# Hadamard-sum readout of a rotating-polariser ellipsometer

## The waveform and the statement

An unpolarised source of constant irradiance illuminates an ideal polariser that rotates at constant angular velocity $\omega$. The beam then reflects from an isotropic film stack, passes a fixed ideal analyser and falls on an array detector. Each pixel integrates its photocurrent. The task is to obtain the two normalised Fourier coefficients of the photocurrent from four integrated charges.

Azimuths are measured from the plane of incidence, positive from the $p$ axis towards the $s$ axis. The $p$ axis, the $s$ axis and the propagation direction form a right-handed triad both before and after reflection. The polariser azimuth is $P=\omega t$ and the analyser azimuth is $A$, with $0<A<\pi/2$. The ratio of the reflection coefficients is

$$\rho=\frac{r_p}{r_s}=\tan\psi\,e^{i\Delta},\qquad 0<\psi<\frac{\pi}{2}.$$

Behind the polariser the field has constant amplitude and components proportional to $(\cos P,\sin P)$. The analyser therefore transmits the amplitude

$$E\propto r_p\cos P\cos A+r_s\sin P\sin A .$$

Its squared modulus, divided by $|r_s|^2$, is

$$\tan^2\psi\cos^2A\cos^2P+\sin^2A\sin^2P+2\tan\psi\cos\Delta\cos A\sin A\cos P\sin P .$$

With $\cos^2P=(1+\cos2P)/2$, $\sin^2P=(1-\cos2P)/2$ and $2\sin P\cos P=\sin2P$, the photocurrent of a linear pixel takes the form

$$i(P)=i_0\,(1+\alpha\cos2P+\beta\sin2P),$$

where $i_0$ is the mean photocurrent and

$$\alpha=\frac{\tan^2\psi-\tan^2A}{\tan^2\psi+\tan^2A},\qquad
\beta=\frac{2\tan\psi\tan A\cos\Delta}{\tan^2\psi+\tan^2A}.$$

The photocurrent repeats when $P$ advances by $\pi$. This is the optical period, half a mechanical turn of the polariser. It is divided into four contiguous quarters, each spanning $\pi/4$ in $P$ and the first starting at $P=0$. The integrated charges are

$$S_j=\frac1\omega\int_{(j-1)\pi/4}^{j\pi/4} i(P)\,dP,\qquad j=1,2,3,4.$$

Define the sums

$$\begin{aligned}
\Sigma_0&=S_1+S_2+S_3+S_4, & \Sigma_c&=S_1-S_2-S_3+S_4,\\
\Sigma_s&=S_1+S_2-S_3-S_4, & \Sigma_d&=S_1-S_2+S_3-S_4 .
\end{aligned}$$

The result to be proved is

$$\boxed{\;\alpha=\frac{\pi}{2}\,\frac{\Sigma_c}{\Sigma_0},\qquad \beta=\frac{\pi}{2}\,\frac{\Sigma_s}{\Sigma_0}\;}$$

## First derivation: quarter integrals and a Hadamard matrix

This route evaluates the four charges and inverts the linear relation between them and the waveform parameters. An antiderivative of $i(P)/i_0$ is

$$G(P)=P+\frac{\alpha}{2}\sin2P-\frac{\beta}{2}\cos2P .$$

At the five boundaries of the quarters it has the values

$$\begin{aligned}
G(0)&=-\frac{\beta}{2}, & G\!\left(\tfrac{\pi}{4}\right)&=\frac{\pi}{4}+\frac{\alpha}{2}, & G\!\left(\tfrac{\pi}{2}\right)&=\frac{\pi}{2}+\frac{\beta}{2},\\
G\!\left(\tfrac{3\pi}{4}\right)&=\frac{3\pi}{4}-\frac{\alpha}{2}, & G(\pi)&=\pi-\frac{\beta}{2}. &&
\end{aligned}$$

Successive differences give the charges:

$$\begin{aligned}
S_1&=\frac{i_0}{\omega}\left(\frac{\pi}{4}+\frac{\alpha}{2}+\frac{\beta}{2}\right), &
S_2&=\frac{i_0}{\omega}\left(\frac{\pi}{4}-\frac{\alpha}{2}+\frac{\beta}{2}\right),\\
S_3&=\frac{i_0}{\omega}\left(\frac{\pi}{4}-\frac{\alpha}{2}-\frac{\beta}{2}\right), &
S_4&=\frac{i_0}{\omega}\left(\frac{\pi}{4}+\frac{\alpha}{2}-\frac{\beta}{2}\right).
\end{aligned}$$

The signs of $\alpha$ follow the pattern $(+,-,-,+)$ and those of $\beta$ the pattern $(+,+,-,-)$. Together with the constant pattern and $(+,-,+,-)$ they form the rows of

$$H=\begin{pmatrix}1&1&1&1\\1&-1&-1&1\\1&1&-1&-1\\1&-1&1&-1\end{pmatrix},\qquad HH^{T}=4\,\mathbb 1 .$$

A square matrix with entries $\pm1$ and mutually orthogonal rows is a Hadamard matrix. In terms of its rows, the vector of charges $\mathbf S=(S_1,S_2,S_3,S_4)^T$ is

$$\mathbf S=\frac{i_0}{\omega}\,H^{T}\begin{pmatrix}\pi/4\\ \alpha/2\\ \beta/2\\ 0\end{pmatrix}.$$

Multiplication by $H$ and use of $HH^T=4\,\mathbb 1$ isolate the parameters:

$$\begin{pmatrix}\Sigma_0\\ \Sigma_c\\ \Sigma_s\\ \Sigma_d\end{pmatrix}
=H\mathbf S=\frac{i_0}{\omega}\begin{pmatrix}\pi\\2\alpha\\2\beta\\0\end{pmatrix}.$$

Since $i_0>0$, the total $\Sigma_0$ is positive and may be used as a divisor. Then $\Sigma_c/\Sigma_0=2\alpha/\pi$ and $\Sigma_s/\Sigma_0=2\beta/\pi$, which is the boxed result. The unknown scale $i_0/\omega$ has cancelled.

Four charges were used to determine three parameters $i_0/\omega$, $\alpha$ and $\beta$. The fourth row supplies the remaining relation, $\Sigma_d=0$, which is a consistency condition on the readings.

## Second derivation: window response and a four-point Fourier sum

This route treats the charges as samples of a filtered periodic signal. It starts from a more general waveform and uses neither the quarter charges nor the matrix inversion of the first derivation.

Let $x=2P$, so that one optical period has length $2\pi$ in $x$ and $dt=dx/(2\omega)$. Write

$$i=i_0\sum_n c_n e^{inx},\qquad c_0=1,\quad c_{-n}=c_n^*,$$

with finitely many nonzero coefficients. In real form,

$$i=i_0\Bigl[1+\sum_{n\ge1}(a_n\cos nx+b_n\sin nx)\Bigr],\qquad c_n=\frac{a_n-ib_n}{2}\quad(n\ge1).$$

The coefficients sought are $\alpha=a_1$ and $\beta=b_1$, so $c_{-1}=(\alpha+i\beta)/2$.

**Window response.** The centre of quarter $j$ is $x_j=(2j-1)\pi/4$, and the quarter extends by $\pi/4$ to either side. One harmonic integrates to

$$\int_{x_j-\pi/4}^{x_j+\pi/4}e^{inx}\,dx=g_n e^{inx_j},\qquad
g_n=\frac{2}{n}\sin\frac{n\pi}{4}\ (n\ne0),\quad g_0=\frac{\pi}{2}.$$

Hence

$$S_j=\frac{i_0}{2\omega}\sum_n c_n g_n e^{inx_j}.$$

**Fourier sum.** Form the complex number

$$Z=\sum_{j=1}^{4}S_j e^{ix_j}.$$

The four phase factors are $(1+i)/\sqrt2$, $(-1+i)/\sqrt2$, $(-1-i)/\sqrt2$ and $(1-i)/\sqrt2$. Collecting real and imaginary parts gives

$$\sqrt2\,Z=\Sigma_c+i\,\Sigma_s .$$

The two signed sums are thus the components of one discrete Fourier coefficient. Its value follows on inserting $S_j$:

$$Z=\frac{i_0}{2\omega}\sum_n c_n g_n\sum_{j=1}^4 e^{i(n+1)x_j}.$$

For an integer $m$ the inner sum is geometric with ratio $e^{im\pi/2}$:

$$\sum_{j=1}^4 e^{imx_j}=e^{im\pi/4}\sum_{k=0}^{3}e^{imk\pi/2}
=\begin{cases}4(-1)^{l}, & m=4l,\\ 0, & \text{otherwise.}\end{cases}$$

With $m=n+1$, the surviving harmonics are $n=4l-1$, where $l$ is any integer. For these,

$$g_{4l-1}=\frac{2}{4l-1}\sin\left(l\pi-\frac{\pi}{4}\right)=\frac{\sqrt2\,(-1)^l}{1-4l}.$$

The two factors $(-1)^l$ cancel in the product, so that

$$Z=\frac{i_0}{2\omega}\,4\sqrt2\sum_l\frac{c_{4l-1}}{1-4l}.$$

**Normalisation.** The same geometric sum, with $m=n$, gives the total. It selects $n=4l$, and $g_{4l}=0$ for $l\ne0$ because $\sin l\pi=0$. What remains is the constant term:

$$\Sigma_0=\frac{i_0}{2\omega}\,4g_0=\frac{i_0}{2\omega}\,2\pi .$$

Division yields

$$\frac{\pi}{2}\,\frac{\Sigma_c+i\Sigma_s}{\Sigma_0}
=\frac{\pi}{2}\,\frac{\sqrt2\,Z}{\Sigma_0}
=2\sum_l\frac{c_{4l-1}}{1-4l}.$$

For the ellipsometer waveform the coefficients with $|n|\ge2$ vanish. The term $l=0$ then stands alone and equals $2c_{-1}=\alpha+i\beta$. Its real and imaginary parts are the boxed result.

If higher harmonics are present, separation into real and imaginary parts gives the values that the readout returns:

$$\frac{\pi}{2}\frac{\Sigma_c}{\Sigma_0}=\alpha-\frac{a_3}{3}+\frac{a_5}{5}-\cdots,\qquad
\frac{\pi}{2}\frac{\Sigma_s}{\Sigma_0}=\beta+\frac{b_3}{3}+\frac{b_5}{5}+\cdots .$$

Even harmonics do not enter either expression.

## What each route assumes

Both routes use the following premises.

- **Uniform rotation.** The replacement of $dt$ by $dP/\omega$ requires constant $\omega$ throughout the period.
- **Contiguous equal windows.** Each quarter spans $\pi/4$ in $P$, with no gap between one integration and the next.
- **Linear pixels with the offset removed.** Suppose that a charge $D$ remains in every quarter. It cancels from $\Sigma_c$ and $\Sigma_s$, but the total becomes $\Sigma_0+4D$. Both returned coefficients are then multiplied by $\Sigma_0/(\Sigma_0+4D)$.
- **A steady source and sample.** The quantities $i_0$, $\alpha$ and $\beta$ keep their values during the four integrations.
- **A known starting azimuth.** The first quarter starts at $P=0$.

The last premise can be replaced by a correction. Let the first quarter start at $P=P_0$, and let the sums return $\alpha'$ and $\beta'$. In terms of $p=P-P_0$, the alternating part of the waveform is the real part of $(\alpha-i\beta)e^{2iP_0}e^{2ip}$. Therefore $\alpha'-i\beta'=(\alpha-i\beta)e^{2iP_0}$, and complex conjugation followed by inversion gives

$$\alpha+i\beta=(\alpha'+i\beta')\,e^{2iP_0}.$$

For an array whose rows start their integrations at different times, a row delayed by $\tau$ has $P_0=\omega\tau$. Each row then receives its own rotation.

The routes differ in what they assume about the waveform. The first assumes from the outset that $i(P)$ contains a constant and one harmonic in $2P$. Under this premise it yields the inverse relation and the condition $\Sigma_d=0$.

The second assumes a periodic waveform with finitely many harmonics. The single-harmonic premise enters at its last step and can be weakened: the boxed result also holds when even harmonics are present, provided that the odd harmonics from the third upwards vanish.

The second route also shows what the consistency condition can detect. A third harmonic changes the returned coefficients by $-a_3/3$ and $b_3/3$. It contributes nothing to $\Sigma_d$, because the corresponding sum has phase factors of period two in $j$ and selects even harmonics. A vanishing $\Sigma_d$ is therefore necessary for the single-harmonic waveform but does not prove it.

## Reading an alumina film cycle by cycle

Consider a model of atomic layer deposition of Al$_2$O$_3$ in which a reading is taken after each completed cycle, while the film thickness is constant. The film is uniform, with an assumed refractive index of 1.65 and an assumed growth of 0.1 nm per cycle. It lies on a substrate of assumed complex index 3.9 + 0.02$i$, in an ambient of index 1. The assumed wavelength is 630 nm, the assumed angle of incidence 70° and the assumed analyser azimuth 30°.

Optical fields vary as $e^{-i\Omega t}$, where $\Omega$ is the optical angular frequency. For an interface from medium $u$ to medium $v$, the Fresnel coefficients are

$$r_p^{uv}=\frac{N_v\cos\theta_u-N_u\cos\theta_v}{N_v\cos\theta_u+N_u\cos\theta_v},\qquad
r_s^{uv}=\frac{N_u\cos\theta_u-N_v\cos\theta_v}{N_u\cos\theta_u+N_v\cos\theta_v}.$$

The angles obey Snell's law. Let 0, 1 and 2 denote ambient, film and substrate. For thickness $d$ and vacuum wavelength $\lambda$, each polarisation has

$$r=\frac{r^{01}+r^{12}e^{2i\delta}}{1+r^{01}r^{12}e^{2i\delta}},\qquad
\delta=\frac{2\pi N_1 d\cos\theta_1}{\lambda}.$$

These coefficients give $\rho$, and integration of the transmitted irradiance gives the charges. The table lists them as fractions of the total, followed by the coefficients returned by the Hadamard sums.

| Quantity | After 200 cycles | After 201 cycles |
|---|---:|---:|
| $S_1/\Sigma_0$ | 0.07584 | 0.07627 |
| $S_2/\Sigma_0$ | 0.28958 | 0.28962 |
| $S_3/\Sigma_0$ | 0.42416 | 0.42373 |
| $S_4/\Sigma_0$ | 0.21042 | 0.21038 |
| $\alpha$ | -0.67147 | -0.67025 |
| $\beta$ | -0.42278 | -0.42130 |
| $\psi$ (degrees) | 14.357 | 14.388 |
| $\cos\Delta$ | -0.57053 | -0.56768 |

The last two rows follow from the expressions for $\alpha$ and $\beta$. Since $(1+\alpha)/(1-\alpha)=\tan^2\psi/\tan^2A$ and $\sqrt{1-\alpha^2}=2\tan\psi\tan A/(\tan^2\psi+\tan^2A)$,

$$\tan\psi=\tan A\sqrt{\frac{1+\alpha}{1-\alpha}},\qquad
\cos\Delta=\frac{\beta}{\sqrt{1-\alpha^2}} .$$

The charge needed to resolve one cycle follows from the same sums. Let the four charges be independent Poisson counts of electrons, and consider a reading with total count $N$. Each electron then falls in the first two quarters with probability $q=(1+2\beta/\pi)/2$. If $B$ electrons do so, the returned coefficient is $\hat\beta=(\pi/2)(2B/N-1)$. The binomial variance $Nq(1-q)$ of $B$ gives

$$\operatorname{var}\hat\beta=\frac{\pi^2}{N^2}\,Nq(1-q)=\frac{1}{N}\left(\frac{\pi^2}{4}-\beta^2\right).$$

Let $\beta_1$ and $\beta_2$ be the coefficients before and after one further cycle, read independently with the same total $N$. Their difference equals the standard deviation of its measured value when

$$N=\frac{\pi^2/2-\beta_1^2-\beta_2^2}{(\beta_2-\beta_1)^2}.$$

In the model the further cycle changes $\beta$ by 0.00149, and the required total is 2.06 × 10⁶ electrons per reading. Adding the charges of $M$ optical periods, quarter by quarter, leaves $\alpha$ and $\beta$ unchanged and multiplies the expected total by $M$. The required total can therefore be collected over several periods while the film thickness is constant.

As the film grows, $\alpha$ keeps rising, whereas $\beta$ rises at first and then levels off. Both are plotted against the number of completed cycles for a growth of 0.1 nm per cycle, a film index of 1.65, a substrate index of 3.9 + 0.02$i$, a wavelength of 630 nm, an angle of incidence of 70° and an analyser azimuth of 30°. Where the curve of $\beta$ is flat, one further cycle hardly changes this coefficient, and resolving it through $\beta$ takes a much larger charge than at the marked reading.

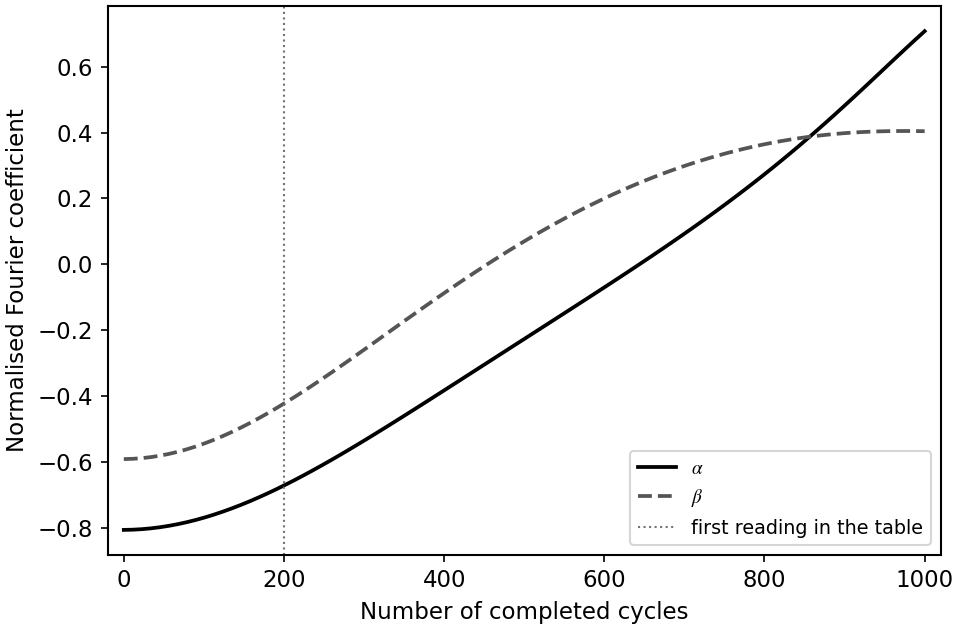

